\section*{Correlated Gaussian bipolaron at strong coupling}

\subsection*{1. Premises and conventions}

Two electrons of isotropic band mass $m$ move in a continuous polar crystal with one dispersionless longitudinal optical mode of frequency $\omega$. The coupling is linear in the lattice displacement and the temperature is zero. SI units are used, $e>0$, and energies are counted from the band edge with the zero-point energy of the lattice removed. With the high-frequency and static dielectric constants $\varepsilon_\infty<\varepsilon_s$, define
\begin{equation}
\eta=\frac{\varepsilon_\infty}{\varepsilon_s},\qquad
U=\frac{e^2}{4\pi\varepsilon_0\varepsilon_\infty},\qquad
K=\frac{e^2}{4\pi\varepsilon_0}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right)=(1-\eta)U .
\label{def}
\end{equation}
The Hamiltonian in a large volume $\mathcal V$ is
\begin{equation}
H=\sum_{j=1}^{2}\frac{p_j^2}{2m}+\frac{U}{|\mathbf r_1-\mathbf r_2|}
+\sum_{\mathbf k}\hbar\omega\,a_{\mathbf k}^\dagger a_{\mathbf k}
+\sum_{\mathbf k}\Big(V_k a_{\mathbf k}\sum_j e^{i\mathbf k\cdot\mathbf r_j}+\text{h.c.}\Big),
\label{ham}
\end{equation}
\begin{equation}
|V_k|^2=\frac{2\pi\hbar\omega K}{\mathcal V k^2}.
\label{vk}
\end{equation}
The single-polaron Hamiltonian has one electron and no $U$ term. The Fröhlich constant $\alpha$ and the length $\ell$ are
\begin{equation}
\alpha=\frac{K}{\hbar}\sqrt{\frac{m}{2\hbar\omega}},\qquad
\ell=\sqrt{\frac{\hbar}{2m\omega}},\qquad
K=2\alpha\hbar\omega\ell,\qquad
\frac{\hbar^2}{m}=2\hbar\omega\ell^2 .
\label{units}
\end{equation}
The last two relations follow by inserting the first two.

The strong-coupling premise is a product state: an electron function $\Psi$ times a coherent lattice state. The lattice then responds to the mean electron density.

\subsection*{2. Eliminating the lattice}

In the coherent state $a_{\mathbf k}|z\rangle=z_{\mathbf k}|z\rangle$. Let $n_{\mathbf k}=\langle\Psi|\sum_j e^{i\mathbf k\cdot\mathbf r_j}|\Psi\rangle$. The lattice part of $\langle H\rangle$ is a sum of squares and a remainder:
\begin{equation}
\hbar\omega|z_{\mathbf k}|^2+V_kz_{\mathbf k}n_{\mathbf k}+\text{c.c.}
=\hbar\omega\left|z_{\mathbf k}+\frac{V_k^*n_{\mathbf k}^*}{\hbar\omega}\right|^2-\frac{|V_k|^2|n_{\mathbf k}|^2}{\hbar\omega}.
\end{equation}
Here c.c. applies to the coupling term. The minimum over $z_{\mathbf k}$ makes the square vanish. Replacing the sum by $\mathcal V\int d^3k/(2\pi)^3$ and using \eqref{vk} gives, for an isotropic density,
\begin{equation}
E_{\rm lat}=-\int\frac{d^3k}{(2\pi)^3}\,\frac{2\pi K}{k^2}|n_{\mathbf k}|^2
=-\frac{K}{\pi}\int_0^\infty |n_k|^2\,dk .
\label{lat}
\end{equation}

The normalisation \eqref{vk} can be checked with two fixed point charges at distance $d$. The cross term of $|n_{\mathbf k}|^2$ is $2\cos\mathbf k\cdot\mathbf d$, with angular average $2\sin(kd)/(kd)$. Since $\int_0^\infty \sin(kd)/(kd)\,dk=\pi/(2d)$, the lattice contributes $-K/d$. The total interaction is $(U-K)/d=e^2/(4\pi\varepsilon_0\varepsilon_s d)$, the statically screened repulsion.

\subsection*{3. Gaussian averages}

Let $\varphi_q(\mathbf r)=(2\pi q^2)^{-3/4}e^{-r^2/4q^2}$. Its density has variance $q^2$ along each Cartesian axis. Differentiation gives $\partial_y\varphi_q=-y\varphi_q/(2q^2)$, so
\begin{equation}
\langle p^2\rangle=3\hbar^2\frac{\langle y^2\rangle}{4q^4}=\frac{3\hbar^2}{4q^2}.
\label{kin}
\end{equation}
Completing the square in the exponent of the Fourier integral gives
\begin{equation}
\langle e^{i\mathbf k\cdot\mathbf r}\rangle=e^{-k^2q^2/2}.
\label{form}
\end{equation}
The radial integral for the inverse distance is elementary:
\begin{equation}
\left\langle\frac1r\right\rangle=\frac{4\pi}{(2\pi q^2)^{3/2}}\int_0^\infty r\,e^{-r^2/2q^2}dr=\sqrt{\frac2\pi}\,\frac1q .
\label{inv}
\end{equation}
For $N$ electrons whose normalised one-particle density is Gaussian with variance $\sigma^2$ per axis, $n_k=Ne^{-k^2\sigma^2/2}$. Equation \eqref{lat} and $\int_0^\infty e^{-k^2\sigma^2}dk=\sqrt\pi/(2\sigma)$ yield
\begin{equation}
E_{\rm lat}=-\frac{N^2K}{2\sqrt\pi\,\sigma}.
\label{latg}
\end{equation}

One minimisation is needed twice. For $A,B>0$ and $q>0$,
\begin{equation}
\frac{A}{q^2}-\frac Bq=A\left(\frac1q-\frac{B}{2A}\right)^2-\frac{B^2}{4A}
\quad\Rightarrow\quad q_{\min}=\frac{2A}{B},\quad E_{\min}=-\frac{B^2}{4A}.
\label{lemma}
\end{equation}

\subsection*{4. Single polaron and the separated pair}

For one electron in $\varphi_\sigma$, equations \eqref{kin}, \eqref{latg} and \eqref{units} give
\begin{equation}
E(\sigma)=\frac{3\hbar^2}{8m\sigma^2}-\frac{K}{2\sqrt\pi\,\sigma}
=\hbar\omega\left[\frac{3\ell^2}{4\sigma^2}-\frac{\alpha\ell}{\sqrt\pi\,\sigma}\right].
\end{equation}
By \eqref{lemma},
\begin{equation}
E_{\rm pol}=-\frac{\alpha^2\hbar\omega}{3\pi}.
\label{pol}
\end{equation}

The competitor of the bipolaron is a pair of such polarons at distance $d\to\infty$. Their orbitals are combined symmetrically, with a spin singlet. Exchange terms vanish with the orbital overlap, which is $e^{-d^2/8\sigma^2}$. The direct lattice cross term is
\begin{equation}
-\frac{2K}{\pi}\int_0^\infty\frac{\sin kd}{kd}\,e^{-k^2\sigma^2}dk=-\frac Kd\,{\rm erf}\frac{d}{2\sigma},
\end{equation}
and the direct Coulomb term is $(U/d)\,{\rm erf}(d/2\sigma)$. Both tend to zero, so the separated pair has energy $2E_{\rm pol}$. Binding here means $E_{\rm bi}<2E_{\rm pol}$, with both energies taken from Gaussian trial functions.

\subsection*{5. Correlated trial function}

Introduce $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$ and $\mathbf r=\mathbf r_1-\mathbf r_2$, a transformation of unit Jacobian. With conjugate momenta $\mathbf P$ and $\mathbf p$,
\begin{equation}
\frac{p_1^2+p_2^2}{2m}=\frac{P^2}{4m}+\frac{p^2}{m}.
\end{equation}
The total mass is $2m$ and the reduced mass is $m/2$. Take
\begin{equation}
\Psi(\mathbf r_1,\mathbf r_2)=\varphi_S(\mathbf R)\,\varphi_s(\mathbf r).
\label{trial}
\end{equation}
It is even under exchange of the electrons and therefore belongs to the spin singlet. An oscillator of mass $M$ and frequency $\Omega$ has ground-state variance $\hbar/(2M\Omega)$ per axis. The two factors in \eqref{trial} thus correspond to
\begin{equation}
\Omega_R=\frac{\hbar}{4mS^2},\qquad \Omega_r=\frac{\hbar}{ms^2},\qquad
x=\frac{\Omega_r}{\Omega_R}=\frac{4S^2}{s^2},\qquad s=\frac{2S}{\sqrt x}.
\label{ratio}
\end{equation}
At $x=1$ the exponent is $-(4R^2+r^2)/(16S^2)=-(r_1^2+r_2^2)/(8S^2)$, so $\Psi$ factorises into equal one-electron orbitals. For $x\neq1$ a term in $\mathbf r_1\cdot\mathbf r_2$ remains and the electrons are correlated.

\textit{Kinetic energy.} From \eqref{kin},
\begin{equation}
T=\frac{3\hbar^2}{16mS^2}+\frac{3\hbar^2}{4ms^2}
=\frac{3\hbar^2(1+x)}{16mS^2}=\frac38(1+x)\,\hbar\omega\frac{\ell^2}{S^2}.
\label{T}
\end{equation}

\textit{Repulsion.} From \eqref{inv} and \eqref{def},
\begin{equation}
E_C=U\sqrt{\frac2\pi}\frac1s=\frac{K}{1-\eta}\,\frac{\sqrt x}{\sqrt{2\pi}\,S}.
\label{C}
\end{equation}

\textit{Lattice energy.} Since $\mathbf r_1=\mathbf R+\mathbf r/2$, equation \eqref{form} gives $\langle e^{i\mathbf k\cdot\mathbf r_1}\rangle=e^{-k^2S^2/2}e^{-k^2s^2/8}$. The same holds for $\mathbf r_2$. Each electron has variance
\begin{equation}
\sigma^2=S^2+\frac{s^2}{4}=S^2\,\frac{1+x}{x},
\label{sig}
\end{equation}
and \eqref{latg} with $N=2$ gives
\begin{equation}
E_{\rm lat}=-\frac{2K}{\sqrt\pi\,\sigma}=-\frac{2K}{\sqrt\pi\,S}\sqrt{\frac{x}{1+x}}.
\label{L}
\end{equation}

\subsection*{6. Why correlation lowers the energy}

Compare functions of the same density, that is, of the same $\sigma$. The lattice energy is then fixed, while \eqref{T}, \eqref{C} and \eqref{sig} give
\begin{equation}
T=\frac{3\hbar\omega\ell^2}{2\sigma^2}\left[1+\frac{(1-x)^2}{4x}\right],\qquad
E_C=\frac{U}{\sqrt\pi\,\sigma}\sqrt{\frac{1+x}{2}} .
\end{equation}
Lowering $x$ slightly below 1 costs kinetic energy in second order and gains repulsion energy in first order. The product function $x=1$ is therefore not the optimum.

\subsection*{7. Minimisation over the size}

Adding \eqref{T}, \eqref{C} and \eqref{L} with $K=2\alpha\hbar\omega\ell$,
\begin{equation}
\frac{E(S,x)}{\hbar\omega}=\frac38(1+x)\frac{\ell^2}{S^2}-\alpha b\sqrt{\frac{2x}{\pi}}\,\frac{\ell}{S},
\qquad b=2\sqrt{\frac{2}{1+x}}-\frac1{1-\eta}.
\label{E}
\end{equation}
If $b\le0$ the energy is positive for every finite $S$, and no binding results. If $b>0$, \eqref{lemma} gives
\begin{equation}
S=\frac{3(1+x)}{4b}\sqrt{\frac{\pi}{2x}}\,\frac{\ell}{\alpha},
\label{S}
\end{equation}
\begin{equation}
\boxed{\,E_{\rm bi}=-\frac{\alpha^2\hbar\omega}{3\pi}\max_{x}\frac{4x}{1+x}
\left[2\sqrt{\frac2{1+x}}-\frac1{1-\eta}\right]^2\,}
\label{main}
\end{equation}
with the maximum taken over $x>0$ with $b>0$. At the optimal size $T=-E_{\rm bi}$, and the potential terms sum to $2E_{\rm bi}$.

For the uncorrelated choice $x=1$ the expression after the maximum sign is $2[2-1/(1-\eta)]^2$. When its bracket is positive, this is at most 2, with equality at $\eta=0$. By \eqref{pol}, the product function gives no binding for any $0\le\eta<1$.

\subsection*{8. Optimal frequency ratio}

Set $c=1/(1-\eta)$ and $u=1/\sqrt{1+x}$, so that $0<u<1$ and $x/(1+x)=1-u^2$. Then
\begin{equation}
Q\equiv\frac{E_{\rm bi}}{2E_{\rm pol}}=\max_u\,2(1-u^2)\,(2\sqrt2\,u-c)^2,
\qquad \frac{c}{2\sqrt2}<u<1 .
\label{Q}
\end{equation}
The interval is not empty for $c<2\sqrt2$. The function vanishes at both ends and is positive between them. Its derivative is zero there when
\begin{equation}
-2u(2\sqrt2\,u-c)+4\sqrt2\,(1-u^2)=0
\quad\Leftrightarrow\quad 4\sqrt2\,u^2-cu-2\sqrt2=0 .
\end{equation}
The roots of this quadratic have a negative product, so there is one positive root,
\begin{equation}
u_*=\frac{c+\sqrt{c^2+64}}{8\sqrt2},\qquad x_*=\frac1{u_*^2}-1,
\label{ustar}
\end{equation}
and it is the maximum. At $u=1/\sqrt2$ the quadratic equals $-c/\sqrt2<0$. Hence $u_*>1/\sqrt2$ and $x_*<1$: the relative oscillator is the softer one.

At $\eta=0$, $c=1$, equation \eqref{ustar} gives $x_*=$ 0.559, and \eqref{Q} gives
\begin{equation}
\frac{E_{\rm bi}}{2E_{\rm pol}}\bigg|_{\eta=0}=2(1-u_*^2)(2\sqrt2\,u_*-1)^2,\qquad u_*=\frac{1+\sqrt{65}}{8\sqrt2},
\end{equation}
which is 1.148. Correlation turns the marginal product result into a bound pair.

\subsection*{9. Critical $\eta$}

Binding requires $Q>1$. Taking the positive square root in \eqref{Q}, this means that some $u$ satisfies
\begin{equation}
c<C(u),\qquad C(u)=2\sqrt2\,u-\frac{1}{\sqrt{2(1-u^2)}} .
\end{equation}
Binding therefore occurs if and only if $c<c_c=\max_uC(u)$. The function $(1-u^2)^{-1/2}$ is convex on $(0,1)$, so $C$ is concave and its stationary point is the maximum. With $w=1-u^2$,
\begin{equation}
C'(u)=2\sqrt2-\frac{u}{\sqrt2\,w^{3/2}}=0
\quad\Rightarrow\quad u=4w^{3/2}
\quad\Rightarrow\quad 16w^3+w-1=0 .
\label{cubic}
\end{equation}
The cubic increases with $w$ and changes sign between 0 and 1, so it has one real root. Cardano's formula gives
\begin{equation}
w_c=\sqrt[3]{D+2^{-5}}-\sqrt[3]{D-2^{-5}},\qquad D=\sqrt{2^{-10}+48^{-3}} .
\label{wc}
\end{equation}
Inserting $u=4w_c^{3/2}$ into $C$ gives
\begin{equation}
c_c=\frac{16w_c^2-1}{\sqrt{2w_c}},\qquad
\boxed{\,\eta_c=1-\frac1{c_c}=1-\frac{\sqrt{2w_c}}{16w_c^2-1}\,}
\label{etac}
\end{equation}
The values are $w_c=$ 0.345 and $\eta_c=$ 0.0786. Since $c$ increases with $\eta$, the pair is bound for $0\le\eta<\eta_c$ and unbound above. The threshold does not contain $\alpha$, because both energies scale as $\alpha^2\hbar\omega$.

For which $\eta$ does the localised pair lie below two separate polarons, and how much of this is due to correlation? The plot shows $E_{\rm bi}/2E_{\rm pol}$ against $\eta$, at the optimal size, for the optimal frequency ratio $x_*$ and for the product function with $x=1$ held fixed; binding means a value above 1. The correlated curve starts at 1.148 and falls through 1 at $\eta_c$, whereas the product curve reaches 1 only at $\eta=0$ and lies below it everywhere else.

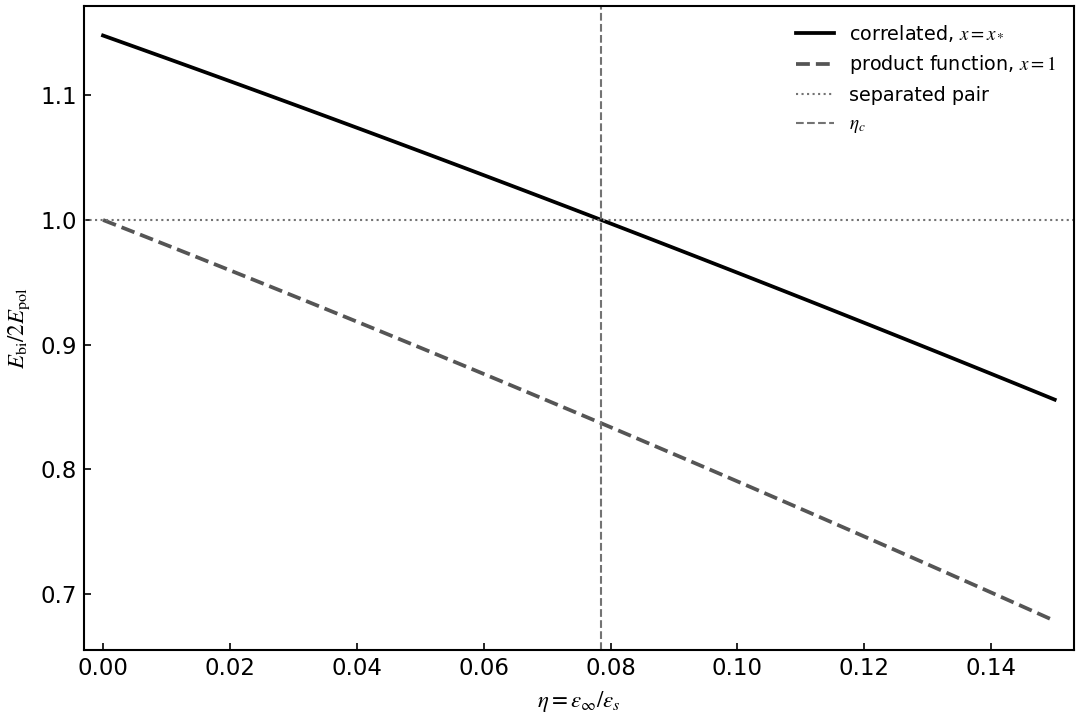

At threshold $x_*=w_c/(1-w_c)=$ 0.526, and by \eqref{S} the size $S$ is finite. The localised pair and the separated pair thus exchange order by a crossing of energies, without the localised pair first spreading to infinite size. For $c_c<c<2\sqrt2$ the localised solution still has negative energy, but lies above $2E_{\rm pol}$.

By the variational principle, \eqref{main} is an upper bound to the ground-state energy of \eqref{ham}. The reference $2E_{\rm pol}$ is an upper bound too. The threshold \eqref{etac} is therefore a property of the stated trial functions.

\subsection*{10. Illustration: a model with the dielectric constants of SrTiO$_3$}

Compiled values for perovskite SrTiO$_3$ are $\varepsilon_s=$ 310 at room temperature (Hong 2013) and $\varepsilon_\infty=$ 5.2, temperature not stated (Pishtshev 2010). They enter the zero-temperature model as fixed constants. The isotropic band mass is assumed to be 1 free-electron mass, and strong coupling is imposed as a premise. The energies and lengths below are those of this model.

\textit{Binding criterion.} The ratio is $\eta=$ 0.0168, below $\eta_c$. For the same $\varepsilon_\infty$, binding requires $\varepsilon_s>\varepsilon_\infty/\eta_c=$ 66.2.

\textit{Frequency ratio and energy ratio.} Equations \eqref{ustar} and \eqref{Q} give $x_*=$ 0.552 and $E_{\rm bi}/2E_{\rm pol}=$ 1.117.

\textit{Energies.} From \eqref{units},
\begin{equation}
\alpha^2\hbar\omega=\frac{mK^2}{2\hbar^2},\qquad \frac{\ell}{\alpha}=\frac{\hbar^2}{mK},
\label{abs}
\end{equation}
so no phonon frequency has to be specified. The single polaron has $E_{\rm pol}=-mK^2/(6\pi\hbar^2)=$ −51.6 meV. The bipolaron has $E_{\rm bi}=$ −115 meV. The binding energy is
\begin{equation}
2E_{\rm pol}-E_{\rm bi}=2|E_{\rm pol}|\,(Q-1),
\end{equation}
which is 12.1 meV.

\textit{Size.} Equations \eqref{S}, \eqref{sig} and \eqref{abs} give $\sigma=$ 7.35 Å for each electron along one axis. This is 1.88 times the compiled lattice constant of 3.905 Å (cubic, room temperature; Zhang 2017). The root-mean-square electron separation is $\sqrt3\,s=2\sqrt3\,S/\sqrt{x_*}=$ 20.4 Å. With these inputs the model pair is bound.